\section*{Critical thickness of a linearly graded layer}

\subsection*{Statement}

A coherent layer of thickness $h$ lies on a thick substrate. Its misfit rises from zero at the base as $f(z)=gz$, with $g>0$ and $z$ measured from the substrate. For a uniform layer of misfit $f$ let the critical thickness obey $h_c=(A/f)\ln(\alpha h_c/b)$, where $b$ is the length of the Burgers vector and $\alpha$ the core parameter. In the graded layer a single misfit dislocation at the base becomes favourable at
\begin{equation}
h_c=\sqrt{\frac{2A}{g}\,\ln\frac{\alpha h_c}{b}} .
\label{base}
\end{equation}
A dislocation that is free to choose its height becomes favourable earlier, at
\begin{equation}
h_m=d_m+\frac{A}{g\,d_m},\qquad
d_m^2=\frac{2A}{g}\left(\ln\frac{\alpha d_m}{b}-1\right),
\label{free}
\end{equation}
where $d_m$ is its depth below the surface and $A/(g d_m)$ its height above the base. In both equations the root above $b$ is meant.

\textbf{Premises.} Elasticity is linear and isotropic, with the same constants in layer and substrate. The surface is flat, the dislocation is straight and parallel to it, and its depth $d$ is at least $b$. ``Favourable'' means that inserting the dislocation into the coherent layer lowers the energy. The parameters satisfy
\begin{equation}
\frac{g b^2}{2A}<\ln\alpha-1 .
\label{cond}
\end{equation}

\subsection*{Smallest model: two slabs}

For each $h$, replace the graded layer by two slabs of thickness $h/2$ with the uniform misfits $gh/4$ and $3gh/4$, the values of $gz$ at their midplanes. The dislocation may lie at the base or at the interface between the slabs. With the coherent state this makes three states. Two slabs are the smallest number that offers an inner interface.

The misfit summed over the thickness above the dislocation is
\begin{equation}
\frac h2\left(\frac{gh}{4}+\frac{3gh}{4}\right)=\frac{gh^2}{2}\ \text{(base)},\qquad
\frac h2\cdot\frac{3gh}{4}=\frac{3gh^2}{8}\ \text{(interface)}.
\end{equation}
In units of the energy factor $K$ defined in the proof, the two states with a dislocation lie above the coherent state by
\begin{equation}
\varepsilon_0=\ln\frac{\alpha h}{b}-\frac{gh^2}{2A},\qquad
\varepsilon_1=\ln\frac{\alpha h}{2b}-\frac{3gh^2}{8A}.
\label{two}
\end{equation}
Set $q=gb^2/(\alpha^2A)$. With $w=gh^2/A$, the equation $\varepsilon_0=0$ becomes $we^{-w}=q$. Its larger root is $w=-W_{-1}(-q)$, where $W_{-1}$ is the lower real branch of the Lambert function. The equation $\varepsilon_1=0$ takes the same form with $w=\frac{3}{4}gh^2/A$ and $3q$ in place of $q$. The larger zeros are therefore
\begin{equation}
h_0=\sqrt{-\frac{A}{g}\,W_{-1}(-q)},\qquad
h_1=\sqrt{-\frac{4A}{3g}\,W_{-1}(-3q)} .
\label{lambert}
\end{equation}
The first is the solution of \eqref{base} in closed form, so $h_0=h_c$.

\subsection*{Numbers for SiGe graded on Si}

The Ge content rises by 50 percent per micrometre on Si(001). The misfit is taken as proportional to the Ge fraction, with an assumed value of 0.04 at pure Ge. Further assumed parameters are $b=$ 0.4 nm and $\alpha=$ 4. The Burgers vector makes the angle $\beta=\pi/3$ with the line and $\lambda=\pi/3$ with the in-plane normal to the line. Poisson's ratio of the isotropic model is set to $\nu=C_{12}/(C_{11}+C_{12})$, with $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa for Si (compiled values, Oses 2018). This gives $\nu=$ 0.279, a misfit gradient of 0.020 per micrometre and, from \eqref{A} below, $A=$ 0.0232 nm. Condition \eqref{cond} is met. The results are those of the model.

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\ \hline
Base threshold $h_c=h_0$ & 128.8 nm \\
Logarithm $L=\ln(\alpha h_c/b)$ & 7.16 \\
Ge content at the surface at $h_c$ & 6.44 percent \\
Slab-interface threshold $h_1$ & 142.4 nm \\
Free-height threshold $h_m$ & 128.4 nm \\
Height of that dislocation above the base & 9.76 nm
\end{tabular}
\end{center}

\subsection*{Proof}

\textbf{Energy of one dislocation.} Under equal biaxial strain of magnitude $f$ with a stress-free surface, Hooke's law gives an in-plane stress of magnitude $Mf$, with $M=\frac{2\mu(1+\nu)}{1-\nu}$ and $\mu$ the shear modulus. A dislocation at depth $d$ has the self-energy per length
\begin{equation}
K\ln\frac{\alpha d}{b},\qquad K=\frac{\mu b^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)} .
\end{equation}
Let the sense of the Burgers vector be the one that relieves the misfit. When the dislocation is made by slip along a cut from the surface to the line, the coherent stress does the work $b\cos\lambda\int Mf\,dz$ per length, taken over the thickness above the line. For a uniform layer with the line at its base, equating this work to the self-energy gives the uniform-layer law with
\begin{equation}
A=\frac{K}{Mb\cos\lambda}=\frac{b(1-\nu\cos^2\beta)}{8\pi(1+\nu)\cos\lambda}.
\label{A}
\end{equation}
For $f=gz$ and a line at height $h-d$,
\begin{equation}
\int_{h-d}^{h}gz\,dz=\frac g2\,d(2h-d),
\end{equation}
so the energy change per length is
\begin{equation}
\frac{E(h,d)}{K}=\ln\frac{\alpha d}{b}-\frac{g}{2A}\,d(2h-d).
\label{E}
\end{equation}

\textbf{Base.} With $d=h$ the right side of \eqref{E} is $\varepsilon_0$. It is concave in $h$, positive at $h=b$ by \eqref{cond}, and tends to $-\infty$ for large $h$. It therefore has one zero above $b$ and is negative beyond it. Setting it to zero gives \eqref{base}.

\textbf{Free height.} By \eqref{E}, $E<0$ is equivalent to $h>H(d)$, with
\begin{equation}
H(d)=\frac d2+\frac{A}{gd}\ln\frac{\alpha d}{b},\qquad
H'(d)=\frac{1}{2d^2}\left[d^2-\frac{2A}{g}\left(\ln\frac{\alpha d}{b}-1\right)\right].
\end{equation}
The bracket is convex in $d$, negative at $d=b$ by \eqref{cond}, and grows without bound. It has one zero $d_m$ above $b$, where $H$ takes its minimum over $d\ge b$. Inserting $\ln(\alpha d_m/b)=1+\frac{1}{2}gd_m^2/A$ into $H$ gives $h_m=d_m+A/(gd_m)$, which is \eqref{free}. Since $h_m>d_m$, the line lies inside the layer.

At the base threshold $H(h_c)=h_c$ and $H'(h_c)=A/(gh_c^2)>0$. Hence $h_c$ is not the minimum, and $h_m<h_c$. The reason is that the misfit vanishes at the base: a small upward shift of the line costs work of second order in the shift, while the self-energy falls in first order.

The threshold first falls as the line is raised from the base, reaches its minimum $h_m$ at a height of 9.76 nm, and then rises past $h_c$. Plotted is the layer thickness at which $E=0$ for a line held at the height $h-d$, with the SiGe values $b=$ 0.4 nm, $\alpha=$ 4, $A=$ 0.0232 nm and a grading of 50 percent Ge per micrometre.

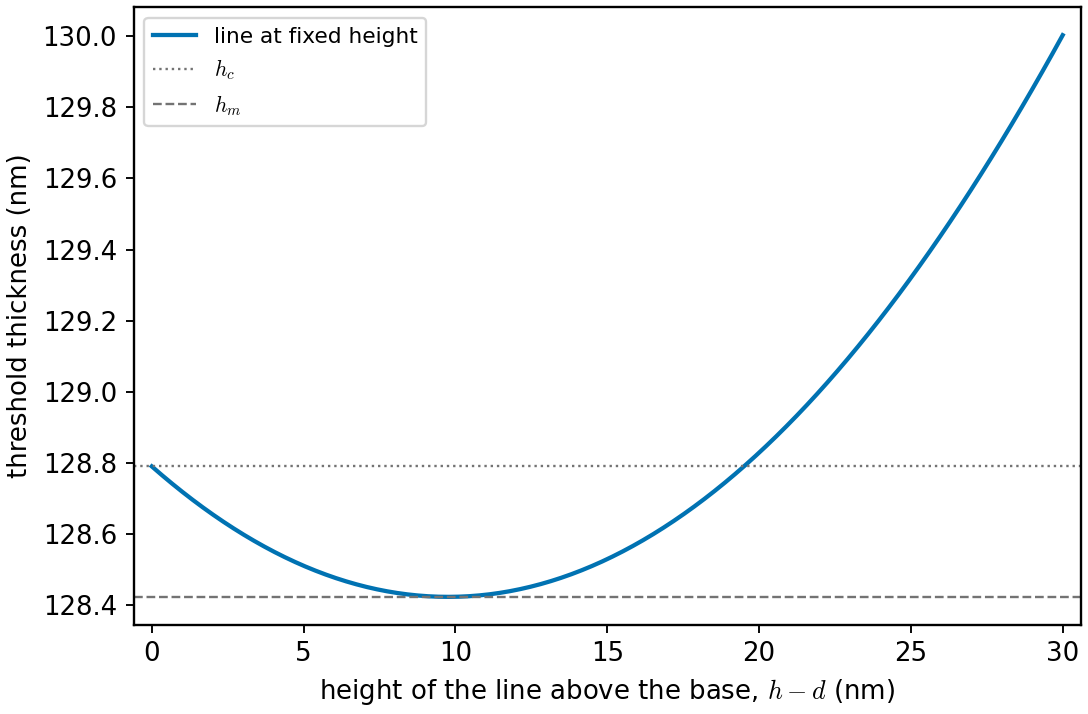

\subsection*{Comparison of the model with the general statement}

Setting $d=h$ and $d=h/2$ in \eqref{E} gives $\varepsilon_0$ and $\varepsilon_1$ of \eqref{two}. The two-slab model thus reproduces the energy change on inserting the dislocation into the graded layer at both of its sites for every $h$, because the midplane value of a linear misfit equals its mean over the slab.

At $h=h_c$, where $\frac{1}{2}gh_c^2/A=L$, the interface state has
\begin{equation}
\varepsilon_1(h_c)=\frac L4-\ln2 .
\end{equation}
For the numbers above this is 1.10, which is positive. Of the two sites, the base is then the first to become favourable, and $h_1>h_c$. With the height free, the first dislocation instead lies 9.76 nm above the base, and the threshold drops by 0.37 nm.

\textbf{Dependence on the grading rate.} Differentiating $\frac{1}{2}gh_c^2=A\ln(\alpha h_c/b)$ at fixed $A$, $\alpha$ and $b$ gives
\begin{equation}
\frac{d\ln h_c}{d\ln g}=-\frac{L}{2L-1},
\end{equation}
which is −0.538 here. Slower grading raises the base threshold, somewhat more steeply than $g^{-1/2}$.